\section*{Self-limited backswitching: which change counts?}

A PbTiO$_3$ film of thickness $d$ = 5 nm lies between identical, short-circuited electrodes that screen imperfectly. The temperature is held at 300 K. The area-averaged polarisation $P>0$ starts at $P_0$ and decays according to
\begin{equation}
\frac{dP}{dt}=-\frac{P}{t_0}\,e^{-A/P},\qquad
\mathrm{Ei}\!\left(\frac{A}{P}\right)-\mathrm{Ei}\!\left(\frac{A}{P_0}\right)=\frac{t}{t_0}.
\label{law}
\end{equation}
The model has an assumed initial polarisation $P_0$ = 0.6 C/m$^2$ and an assumed time constant $t_0$ = 1 ns. The polarisation is read at $t$ = 10⁵ s.

\textbf{Question.} One condition is changed at a time. Does the polarisation left at readout rise or fall, and by what factor?
\begin{itemize}
\item[(a)] The film is thicker by one lattice constant $c$, with the $c$ axis along its normal.
\item[(b)] The screening length of both electrodes doubles.
\item[(c)] The initial polarisation is lowered to 0.4 C/m$^2$.
\item[(d)] Readout comes ten times later.
\item[(e)] The film is three times as thick.
\end{itemize}

\subsection*{Comments on the result}

\paragraph{Beside ``$A$'': where thickness and screening enter.}
Count the field $E$ positive along $P$. The electronic response is put into a background constant $\varepsilon_b$, so $P$ excludes it and the displacement is $D=\varepsilon_0\varepsilon_b E+P$. Define the effective screening length $\lambda$ by the potential drop $D\lambda/\varepsilon_0$ in each electrode. The short circuit then requires
\begin{equation}
Ed+\frac{2\lambda}{\varepsilon_0}\left(\varepsilon_0\varepsilon_bE+P\right)=0
\quad\Rightarrow\quad
E=-\frac{2\lambda P}{\varepsilon_0(d+2\varepsilon_b\lambda)} .
\end{equation}
The premise of the rate law is that $-d\ln P/dt=t_0^{-1}\exp(-E_a/|E|)$, with activation field $E_a$. Hence
\begin{equation}
A=\frac{E_aP}{|E|}=\varepsilon_0E_a\left(\varepsilon_b+\frac{d}{2\lambda}\right).
\label{A}
\end{equation}
$A$ is a polarisation, not a field.

\paragraph{Beside ``Ei'': the missing substitution.}
Put $u=A/P$ and $u_0=A/P_0$. Then
\begin{equation}
\frac{du}{dt}=-\frac{A}{P^2}\frac{dP}{dt}=\frac{u\,e^{-u}}{t_0},
\qquad \int_{u_0}^{u}\frac{e^s}{s}\,ds=\frac{t}{t_0}.
\end{equation}
For positive argument $\mathrm{Ei}'(s)=e^s/s$, which gives the second part of \eqref{law}. A finite $t$ gives a finite $u$, so $P$ does not reach zero in finite time.

\paragraph{Beside ``$t/t_0$'': the late form.}
As $u\to\infty$, $\mathrm{Ei}(u)\,u\,e^{-u}\to1$. With $L=\ln(t/t_0)$, the logarithm of \eqref{law} becomes $u-\ln u=L+o(1)$. Since $\ln u/u\to0$, $u/L\to1$; therefore $\ln u=\ln L+o(1)$ and
\begin{equation}
u=L+\ln L+o(1),\qquad P\simeq\frac{A}{L+\ln L}.
\label{late}
\end{equation}
Dropping $\ln L$ leaves the leading form $A/L$.

\paragraph{Beside ``$P_0$'': how the start is forgotten.}
Differentiate \eqref{law} at fixed $t/t_0$. This gives $e^u\,d\ln u=e^{u_0}\,d\ln u_0$. Insert $\ln u=\ln A-\ln P$ and $\ln u_0=\ln A-\ln P_0$:
\begin{equation}
d\ln P=(1-w)\,d\ln A+w\,d\ln P_0,\qquad w=e^{-(u-u_0)} .
\label{resp}
\end{equation}
The weight $w$ starts at 1 and falls as $u$ grows. While it is near 1, $P$ follows its initial value; once it is small, $P$ follows $A$.

For a finite change, $w$ must be known along the whole path. From \eqref{law}, $du/du_0=(e^{u_0}/u_0)/(e^u/u)$. The function $e^s/s$ rises for $s>1$, so this ratio is below 1 when $u>u_0>1$. Thus $w$ grows with $u_0$, and its largest value lies at the end of the path with the larger $u_0$.

\subsection*{Reasoning}

\paragraph{The unchanged film.}
Take the assumed values $\lambda$ = 0.01 nm and $E_a$ = 4 V/nm. For $\varepsilon_b$ the model uses the mean high-frequency constant of bulk PbTiO$_3$, 6.25 (compiled value, He 2017, temperature not stated). Equation \eqref{A} gives $A$ = 9.08 C/m$^2$ and $u_0$ = 15.1. The root of \eqref{law} at readout is $u$ = 35.8, so $w$ = 1.07 × 10⁻⁹. The start is forgotten, and $P$ follows $A$.

\paragraph{(a) One more lattice constant: up.}
A thicker film has a weaker depolarisation field at equal $P$. By \eqref{A} and \eqref{resp} the factor is
\begin{equation}
\frac{P'}{P}\simeq\frac{A'}{A}=1+\frac{c}{d+2\varepsilon_b\lambda}.
\end{equation}

\paragraph{(b) Poorer screening: down.}
Doubling $\lambda$ halves the term $d/(2\lambda)$ but leaves $\varepsilon_b$ alone. $P$ therefore falls to slightly more than half:
\begin{equation}
\frac{P'}{P}\simeq\frac{\varepsilon_b+d/(4\lambda)}{\varepsilon_b+d/(2\lambda)} .
\end{equation}

\paragraph{(c) Lower start: down, by next to nothing.}
The film with the higher start has the stronger field and loses polarisation faster, until the two curves nearly meet. They do not cross, because $\mathrm{Ei}(u)$ grows with $\mathrm{Ei}(u_0)$ at fixed $t$. With $w'$ taken at the lowered start, \eqref{resp} bounds the fall of $\ln P$ by $w'\ln(P_0/P_0')$, which is 8.33 × 10⁻⁷.

\paragraph{(d) Later readout: down, logarithmically.}
$L$ grows by $\ln 10$, so \eqref{late} gives
\begin{equation}
\frac{P'}{P}\simeq\frac{L+\ln L}{L'+\ln L'},\qquad L'=L+\ln10 .
\end{equation}

\paragraph{(e) Triple thickness: up, but capped.}
Proportionality to $A$ would give 0.748 C/m$^2$, more than the film had at the start. The premise of a small $w$ has failed. Use the rate instead: $Pe^{-A/P}$ rises with $P$, so the initial rate is the largest, and
\begin{equation}
1-\frac{P'}{P_0}\le\frac{t}{t_0}\,e^{-A'/P_0}.
\label{cap}
\end{equation}
The right side is 4.10 × 10⁻⁶. Hence $P'$ stays just below $P_0$, and the factor is just below $P_0/P$.

\subsection*{Calculation}

For (a), $c$ = 4.152 \AA\ (compiled value, Wikipedia, 300 K). Solving \eqref{law} anew for each case gives the last two columns. The unchanged film retains $P$ = 0.2536 C/m$^2$.

\begin{center}
\begin{tabular}{llll}
Change & $P'/P$, reasoned & $P'/P$, from \eqref{law} & $P'$ (C/m$^2$)\\
\hline
(a) $d+c$ & 1.081 & 1.081 & 0.2742\\
(b) $2\lambda$ & 0.5122 & 0.5122 & 0.1299\\
(c) lower $P_0$ & 1 & 1.0000 & 0.2536\\
(d) $10\,t$ & 0.9377 & 0.9379 & 0.2379\\
(e) $3d$ & 2.366 & 2.366 & 0.6000
\end{tabular}
\end{center}

\paragraph{Beside the row for (d).}
For the unchanged film, $A/L$ is 0.2815 C/m$^2$, while \eqref{late} gives 0.2542 C/m$^2$. The term $\ln L$ thus accounts for most of the error in the leading form.

\paragraph{Beside the row for (e).}
The weight is now $w$ = 0.9998, so the film still follows its start. The fraction lost is 4.10 × 10⁻⁶, within the bound \eqref{cap}. In this regime lowering $P_0$ would lower the retained polarisation almost in proportion, whereas in (c) it leaves the retained value almost unchanged.

The curves for the two starts run together in thin films and part in thicker ones, where each levels off just below its own $P_0$ while the late form \eqref{late} keeps rising. Plotted is the polarisation left at $t$ = 10⁵ s against film thickness, from \eqref{law} with $P_0$ = 0.6 and 0.4 C/m$^2$, together with the late form. Held fixed are $t_0$ = 1 ns, $\lambda$ = 0.01 nm, $E_a$ = 4 V/nm and $\varepsilon_b$ = 6.25.

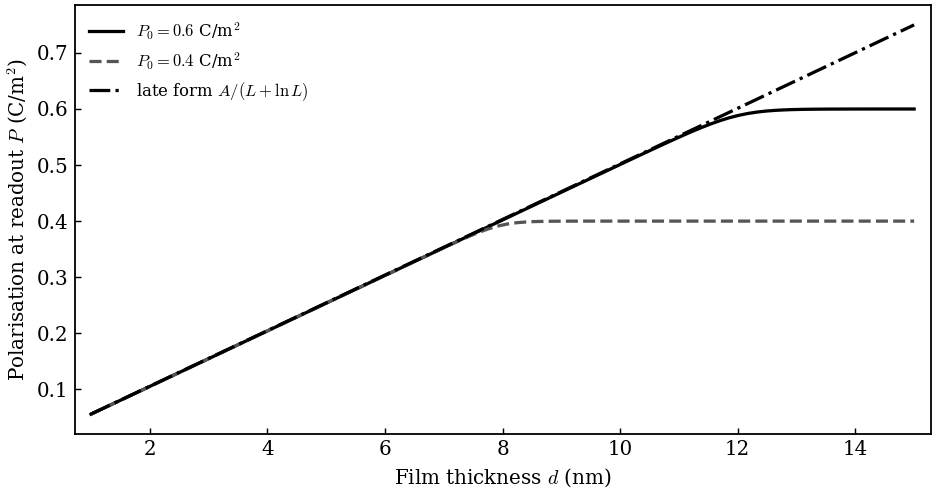

These factors belong to the model with its assumed $P_0$, $t_0$, $\lambda$ and $E_a$.